Ordering of the E, power-law and 1/E lifetime extrapolations matched at stress

Result. Let three voltage-acceleration laws for dielectric breakdown share the lifetime ts and the slope d ln t/dV at the stress voltage Vs. Let Vu be the use voltage, with 0 < Vu < Vs, and put x = Vu/Vs. The acceleration factor AF = t(Vu)/t(Vs) then obeys

E model: ln AF = n(1 − x)
power law: ln AF = n ln(1/x)
1/E model: ln AF = n(1/x − 1)

and these values increase from the first line to the third. The E model is the most conservative of the three, meaning that it projects the shortest lifetime at use, and the 1/E model is the most optimistic. Neighbouring values differ by n(1 − x)²/2 at leading order in 1 − x.

Conventions. V is the positive magnitude of the gate voltage, and ln is the natural logarithm. The lifetime t(V) refers to one fixed failure fraction, gate area and temperature. The dielectric field is taken as proportional to V with a constant factor, so that the field laws become laws in V:

E model: t = A exp(−γV)
power law: t = B (V/V₁)^(−n), with V₁ a fixed reference voltage
1/E model: t = C exp(G/V)

The constants A, B, C, γ, n and G are positive and do not depend on V.

Problem 1. Matching at stress

Show that equal slopes at Vs require γ = n/Vs and G = nVs, and that equal lifetimes ts then give

E model: t = ts exp[n(1 − V/Vs)]
power law: t = ts (Vs/V)^n
1/E model: t = ts exp[n(Vs/V − 1)]

Solution. The logarithmic derivatives d ln t/dV of the three laws are −γ, −n/V and −G/V². At V = Vs they become −γ, −n/Vs and −G/Vs². Equating the first to the second gives γ = n/Vs. Equating the third to the second gives G = nVs.

The condition t(Vs) = ts fixes the prefactors. Since γVs = n and G/Vs = n, they are A = ts exp(n), B = ts (Vs/V₁)^n and C = ts exp(−n). Inserting them gives the three stated forms. One lifetime and one slope at stress therefore determine all three laws.

Problem 2. One integral for three acceleration factors

Assign k = 0 to the E model, k = 1 to the power law and k = 2 to the 1/E model. Show that

ln AF_k = n ∫ y^(−k) dy, taken from y = x to y = 1,

and that this integral yields the three expressions of the result.

Solution. With the matched constants, the slopes found in Problem 1 take the common form

−d ln t/dV = (n/Vs)(Vs/V)^k.

Integrating from Vu to Vs turns the left side into ln t(Vu) − ln t(Vs) = ln AF_k. The substitution y = V/Vs, dV = Vs dy, turns the right side into the stated integral. Its values are

k = 0: n(1 − x)
k = 1: n ln(1/x)
k = 2: n(1/x − 1)

The stress lifetime ts has dropped out, so AF_k depends on n and x alone.

Problem 3. The ordering

Show that for 0 < x < 1

n(1 − x) < n ln(1/x) < n(1/x − 1).

Solution. For 0 < y < 1 the integrands of Problem 2 satisfy 1 < 1/y < 1/y². Integration from x to 1 preserves these strict inequalities, and multiplication by n > 0 does so too. This proves the ordering.

The exponential function is increasing and ts is common to the laws, so the projected lifetimes at Vu follow the same order. The origin of the order is the local slope: below Vs it stays constant in the E model, grows as 1/V in the power law and grows as 1/V² in the 1/E model.

Problem 4. The gaps between neighbours

Let δ = 1 − x. Define D₁ as ln AF of the power law minus ln AF of the E model, and D₂ as ln AF of the 1/E model minus ln AF of the power law. Show that

D₁ = n(δ²/2 + δ³/3 + …)
D₂ = n(δ²/2 + 2δ³/3 + …)

and that nδ²/2 < D₁ < D₂ for 0 < δ < 1.

Solution. For 0 < δ < 1 the logarithmic and geometric series give

ln(1/x) = −ln(1 − δ) = Σ δ^j/j, summed over j ≥ 1,
1/x − 1 = 1/(1 − δ) − 1 = Σ δ^j, summed over j ≥ 1.

The E model contributes δ. Subtracting neighbours cancels the terms with j = 1 and leaves

D₁ = n Σ δ^j/j, summed over j ≥ 2,
D₂ = n Σ (1 − 1/j) δ^j, summed over j ≥ 2.

Both series start with nδ²/2, which is the leading-order gap. All terms of D₁ are positive, so D₁ exceeds its first term. Moreover

D₂ − D₁ = n Σ (1 − 2/j) δ^j, summed over j ≥ 3,

has positive terms, so D₂ > D₁. The leading-order expression is thus a lower bound on both gaps. The lifetimes themselves differ by the factors exp(D₁) and exp(D₂).

Problem 5. The highest voltage for a lifetime target

Let a lifetime target t* > ts be set, and put s = ln(t*/ts)/n. Show that the highest voltages at which the laws project at least t* are

E model: V* = Vs(1 − s), provided s < 1
power law: V* = Vs exp(−s)
1/E model: V* = Vs/(1 + s)

and that for 0 < s < 1 they increase from the first line to the third.

Solution. Each ln AF falls strictly as x rises, so the highest permitted x solves ln AF = ns. The three equations are 1 − x = s, ln(1/x) = s and 1/x − 1 = s. Their solutions are x = 1 − s, x = exp(−s) and x = 1/(1 + s). The first is positive if s < 1.

For the order, take the solution x of the E model. By Problem 3 the power law has ln AF > ns at this x, so its own solution lies at a larger x. The same argument applied at the solution of the power law places that of the 1/E model higher still. A conservative lifetime law is therefore also a conservative voltage law.

Problem 6. Model HfO₂ high-k nFET, from 2.2 V to 0.8 V

A model nFET with an HfO₂ high-k gate dielectric is stressed at Vs = 2.2 V and used at Vu = 0.8 V. Its exponent n = 30 and its stress lifetime ts = 100 s are assumed. The lifetime target is t* = 3 × 10⁸ s. Show that all three laws meet the target at Vu, and find the projected lifetimes, the gaps and the highest permitted voltages.

Solution. The voltage ratio is x = 0.364, so δ = 0.636. Problem 1 gives γ = 13.6 V⁻¹ and G = 66 V. The expressions of Problem 2 and t(Vu) = ts AF then give

E model: ln AF = 19.1, t(Vu) = 1.95 × 10¹⁰ s
power law: ln AF = 30.3, t(Vu) = 1.51 × 10¹⁵ s
1/E model: ln AF = 52.5, t(Vu) = 6.32 × 10²⁴ s

The shortest projection, that of the E model, exceeds t*. By the ordering of Problem 3 the other two exceed it as well.

The gaps are D₁ = 11.3 and D₂ = 22.2, while the leading-order expression nδ²/2 gives 6.07. The power law thus projects a lifetime longer than the E model by the factor exp(D₁) = 7.74 × 10⁴, and the 1/E model exceeds the power law by the factor exp(D₂) = 4.17 × 10⁹. For this voltage step the full differences, not their leading terms, have to be used: the leading term is less than 0.6 of either gap.

For the permitted voltage, s = 0.497, which is below 1, and Problem 5 gives

E model: V* = 1.11 V
power law: V* = 1.34 V
1/E model: V* = 1.47 V

The use voltage lies below all three limits. These lifetimes and voltages belong to the model with its assumed n and ts. The same lifetime and slope at stress lead to all of them, so these two data at Vs cannot decide between the laws; the choice of law sets the projection.

Vu is varied from 0.8 V up to the stress voltage in the plot of the projected lifetime t(Vu), with Vs = 2.2 V, n = 30 and ts = 100 s held fixed. The three curves meet at Vs with a common slope and fan out toward lower voltage, the E model lowest and the 1/E model highest. Each crosses the target t* = 3 × 10⁸ s at its own highest permitted voltage V*.

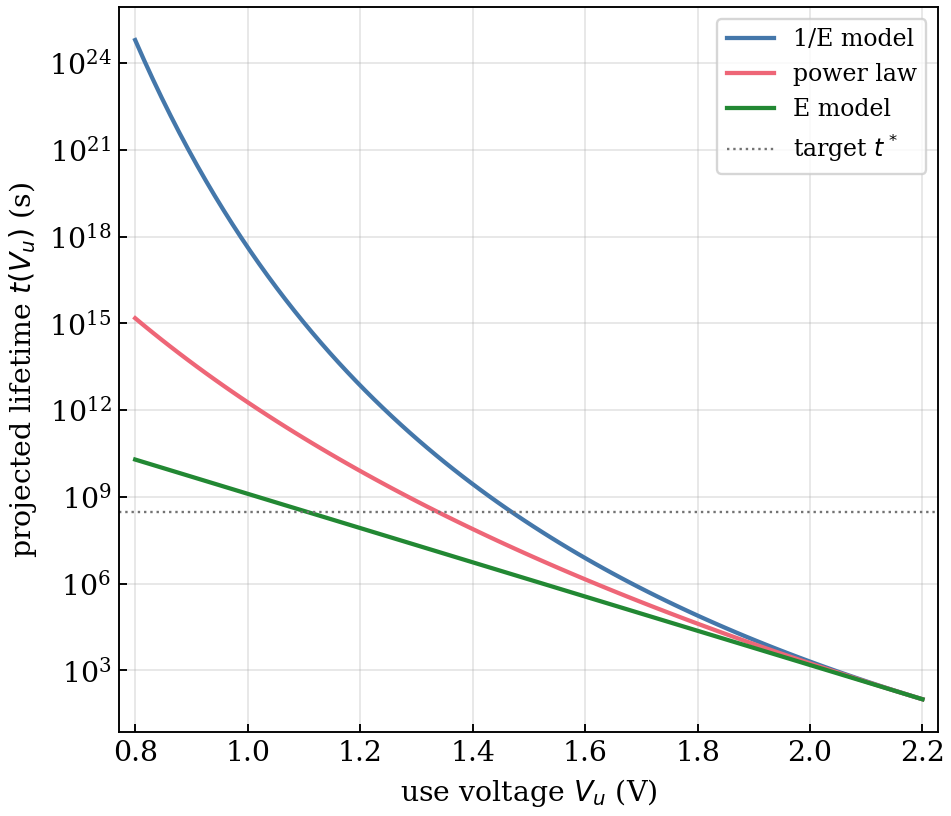

